\section*{Return-contact error of a two-contact mercury probe}

\subsection*{1. Arrangement and conventions}

A mercury dot (area $A_1$) and a concentric mercury ring (area $A_2$) touch an $n$-type 4H-SiC epilayer. Both are Schottky contacts. The capacitance meter is connected between dot and ring, so the ring is the return contact.

Premises:
\begin{itemize}
\item Depletion approximation, fully ionised donors, one-dimensional depletion under each contact. The two depletion regions do not touch and stay inside the epilayer.
\item At the measuring frequency each contact is a pure capacitance, $C_1$ (dot) and $C_2$ (ring). Series resistance is zero.
\item The dc bias of the ring against the neutral layer is constant while the dot bias is swept.
\end{itemize}

Signs: $V_R\ge 0$ is the reverse bias of the dot and $V_F\ge 0$ the forward bias of the ring, each measured against the neutral layer. The source supplies $V=V_R+V_F$. Potentials $\psi_1,\psi_2>0$ are the band bendings under dot and ring. With the same zero-bias value $\psi_0$ under both,
\begin{equation}
\psi_1=\psi_0+V_R,\qquad \psi_2=\psi_0-V_F .
\end{equation}
The permittivity is $\varepsilon$, the elementary charge $q$, and the donor density at the dot's depletion edge $N(W)$.

\subsection*{2. The result}

\textbf{Dot alone.} Moving the edge by $dW$ uncovers the charge $qNA_1\,dW$ and needs the bias step $dV_R=qNW\,dW/\varepsilon$. With $C_1=\varepsilon A_1/W$,
\begin{equation}
\frac{d}{dV_R}\frac{1}{C_1}=\frac{1}{\varepsilon A_1}\frac{dW}{dV_R}=\frac{1}{qNWA_1}=\frac{C_1}{q\varepsilon A_1^2N}.
\end{equation}
Hence the profiling formulas
\begin{equation}
W=\frac{\varepsilon A_1}{C_1},\qquad
N=\frac{C_1}{q\varepsilon A_1^2\,d(1/C_1)/dV_R}.
\end{equation}

\textbf{Dot and ring.} The meter reads $C_m$, where
\begin{equation}
\frac1{C_m}=\frac1{C_1}+\frac1{C_2}.
\end{equation}
Constant ring bias means constant $C_2$ and $dV=dV_R$. The slope of $1/C_m$ therefore equals the slope of $1/C_1$. Putting $C_m$ in place of $C_1$ in the profiling formulas changes the depth by $C_1/C_m$ and the doping by $C_m/C_1$:
\begin{equation}
W_a=W(1+r),\qquad N_a=\frac{N}{1+r},\qquad r=\frac{C_1}{C_2}.
\end{equation}
The layer appears depleted too deeply and doped too lightly. The product is preserved, $N_aW_a=NW$.

\textbf{The same error as a length.} Since $rW=\varepsilon A_1/C_2$,
\begin{equation}
W_a=W+\Delta,\qquad \Delta=\frac{\varepsilon A_1}{C_2}.
\end{equation}
$\Delta$ does not depend on the dot bias. Once $C_2$ is known, the profile is restored by $W=W_a-\Delta$ and $N=N_aW_a/(W_a-\Delta)$.

\textbf{Uniform doping.} Integrating the bias step gives $W_i=\sqrt{2\varepsilon\psi_i/(qN)}$ under contact $i$, with $W_1=W$. Then
\begin{equation}
r=\frac{A_1W_2}{A_2W_1}=\frac{A_1}{A_2}\sqrt{\frac{\psi_2}{\psi_1}},\qquad \Delta=\frac{A_1}{A_2}W_2 .
\end{equation}
Three handles are visible: area ratio, ring bending, dot bending.

\subsection*{3. Starting point}

Model epilayer: uniform doping 10¹⁶ cm$^{-3}$, thickness 10 $\mu$m, temperature 300 K, assumed relative permittivity 10, assumed zero-bias band bending $\psi_0=$ 1.2 V. Dot area 0.5 mm$^2$, ring area 5 mm$^2$, $V_R=$ 5 V, $V_F=0$.

The formulas give $W_1=$ 828 nm and $W_2=$ 364 nm, hence $C_1=$ 53.5 pF and $C_2=$ 1220 pF. The meter reads 51.2 pF. So $r=$ 0.0440: the depth is read 4.40 \% too large and the doping 4.21 \% too small.

\subsection*{4. Question}

One condition is changed at a time, the others staying as in the starting point. In which direction, and by how much, do the depth error and the doping error move?

\begin{itemize}
\item[(a)] The ring area is raised to 10 mm$^2$.
\item[(b)] The dot's reverse bias is raised to 20 V.
\item[(c)] The ring is held at a constant forward bias of 0.6 V.
\item[(d)] The epilayer is doped 10 times as heavily, with the same barrier height.
\item[(e)] The ring bias is no longer constant. At the same operating point, a fraction $\beta=$ 0.1 of each dc step of the source now falls across the ring as forward bias.
\end{itemize}

\subsection*{5. Prediction by reasoning}

\textbf{(a) Larger ring.} $C_2$ is proportional to $A_2$, and the dot is untouched. Doubling $A_2$ halves $r$ and halves $\Delta$. Both errors shrink.

\textbf{(b) More reverse bias on the dot.} The dot's depletion region widens, $C_1$ falls, and $r$ falls with it. The length $\Delta$ stays; it is compared with a larger $W$. The bias rises fourfold, but $\psi_1=\psi_0+V_R$ contains the fixed part $\psi_0$ and rises by less than four. So $r$ falls by less than a factor of two. In a uniform layer the apparent doping thus climbs towards $N$ during the sweep: a false gradient, rising with depth.

\textbf{(c) Ring in forward bias.} The ring's depletion region narrows and $C_2$ grows. The chosen bias halves $\psi_2$, so $r$ and $\Delta$ both fall by the factor $\sqrt2$. The premise of constant ring bias is still met; its value has changed, and the error formula keeps its form.

\textbf{(d) Heavier doping.} Both capacitances grow as $\sqrt N$ at fixed band bending, and this factor cancels in $r$. What remains is the shift of the Fermi level. For non-degenerate electrons with effective density of states $N_c$ and barrier potential $\phi_B$,
\begin{equation}
\psi_0=\phi_B-\frac{k_BT}{q}\ln\frac{N_c}{N}.
\end{equation}
Multiplying $N$ by $m$ adds $\delta=(k_BT/q)\ln m$ to both bendings. The new ratio $r'$ obeys
\begin{equation}
\frac{r'}{r}=\sqrt{\frac{1+\delta/\psi_2}{1+\delta/\psi_1}} .
\end{equation}
Because $\psi_2<\psi_1$, this exceeds one: the relative errors grow. Dropping the denominator and using $\sqrt{1+x}<1+x/2$ for $x>0$ bounds the growth of $r$ by $\delta/(2\psi_2)$, here 2.48 \%. The length $\Delta$ moves the other way, since $W_2$ shrinks.

\textbf{(e) Ring bias follows the source.} The capacitances at the operating point are unchanged, so the depth error is unchanged. The doping comes from a slope, and the slope changes twice. The dot receives less than the full step, and the narrowing ring region pulls $1/C_m$ down while the dot pushes it up. Both effects flatten $1/C_m$ against $V$, and a flatter curve reads as heavier doping. The first effect alone multiplies $N_a$ by $1/(1-\beta)$. This outweighs the factor $1/(1+r)$ when $\beta>r/(1+r)$. Here $r/(1+r)=$ 0.0421, which is below $\beta$. The doping error changes sign.

\subsection*{6. Calculation}

Cases (a) to (d) follow from the formulas for $r$ and $\Delta$. In (d) the shift is $\delta=$ 59.5 mV.

Case (e) needs the slope anew. With $dV_F=\beta\,dV$ and $dV_R=(1-\beta)\,dV$,
\begin{equation}
\frac{dW_1}{dV}=\frac{(1-\beta)\varepsilon}{qNW_1},\qquad
\frac{dW_2}{dV}=-\frac{\beta\varepsilon}{qNW_2},
\end{equation}
and therefore
\begin{equation}
\frac{d}{dV}\frac1{C_m}=\frac1{qN}\left[\frac{1-\beta}{A_1W_1}-\frac{\beta}{A_2W_2}\right].
\end{equation}
Insert this in the profiling formula with $C_m=\varepsilon A_1/[W_1(1+r)]$. With $a=A_1/A_2$ one has $A_1W_1/(A_2W_2)=a^2/r$, so
\begin{equation}
\frac{N_a}{N}=\frac{1}{(1+r)\left[1-\beta\left(1+a^2/r\right)\right]} ,
\end{equation}
provided the square bracket is positive. For $\beta=0$ the earlier result returns. The doping error vanishes at
\begin{equation}
\beta_0=\frac{r}{(1+r)(1+a^2/r)},
\end{equation}
which is 0.0343 at this operating point. Below $\beta_0$ the doping reads too low, above it too high.

How large a fraction of the source's dc step may fall across the ring before the doping reads too high? The plot shows the doping error against $\beta$ at the dot biases $V_R=$ 5 V and 20 V, with $V_F=0$ at the operating point and the areas and doping of the starting point. At the higher dot bias the error starts closer to zero but changes sign earlier, at $\beta_0=$ 0.0164 instead of 0.0343.

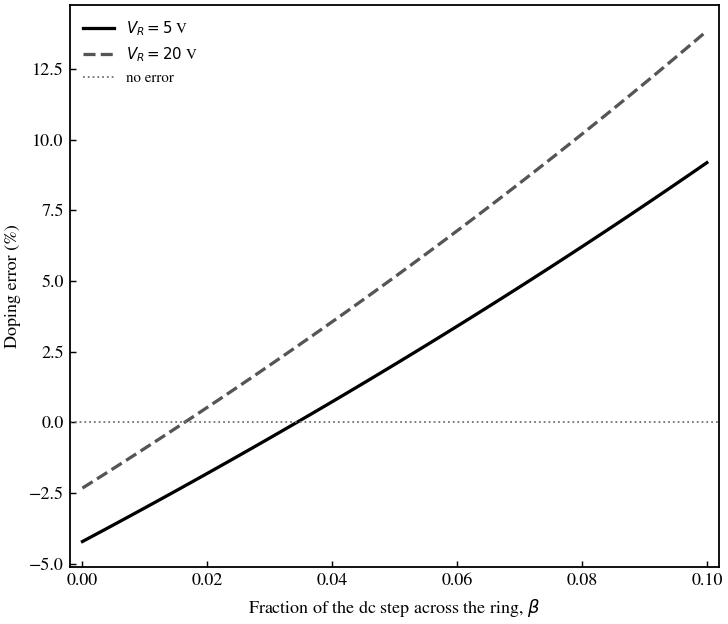

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $r$ & $\Delta$ (nm) & depth error (\%) & doping error (\%)\\
\hline
start & 0.0440 & 36.4 & 4.40 & $-4.21$\\
(a) & 0.0220 & 18.2 & 2.20 & $-2.15$\\
(b) & 0.0238 & 36.4 & 2.38 & $-2.32$\\
(c) & 0.0311 & 25.8 & 3.11 & $-3.02$\\
(d) & 0.0449 & 11.8 & 4.49 & $-4.29$\\
(e) & 0.0440 & 36.4 & 4.40 & $9.19$\\
\hline
\end{tabular}
\end{center}

Errors are relative to the true depth and doping of the same case; a positive sign means the reading is too large. The numbers belong to the model epilayer.

Comparison with the predictions:
\begin{itemize}
\item (a) and (c) give the factors $2$ and $\sqrt2$ in $r$.
\item (b) divides $r$ by 1.85, less than two as argued.
\item (d) raises $r$ by 1.96 \%, within the bound, while $\Delta$ falls.
\item (e) leaves the depth reading alone and turns the doping error positive.
\end{itemize}

\subsection*{7. The question reversed}

Let the ring bias be constant at $V_F=0$ again. What single change brings the depth error down to $r_t=$ 1 \%?

By ring area, solving $r=r_t$ for $A_2$:
\begin{equation}
A_2=\frac{A_1}{r_t}\sqrt{\frac{\psi_0}{\psi_0+V_R}} .
\end{equation}
This gives 22.0 mm$^2$.

By dot bias, solving for $V_R$:
\begin{equation}
V_R=\psi_0\left[\left(\frac{A_1}{A_2r_t}\right)^2-1\right].
\end{equation}
This gives 119 V, with the dot's depletion edge at 3.64 $\mu$m, still inside the epilayer. The area enters $r$ to the first power and the band bending to the power one half. To divide $r$ by a factor $k$, the ring area must grow by $k$, whereas the dot's band bending must grow by $k^2$.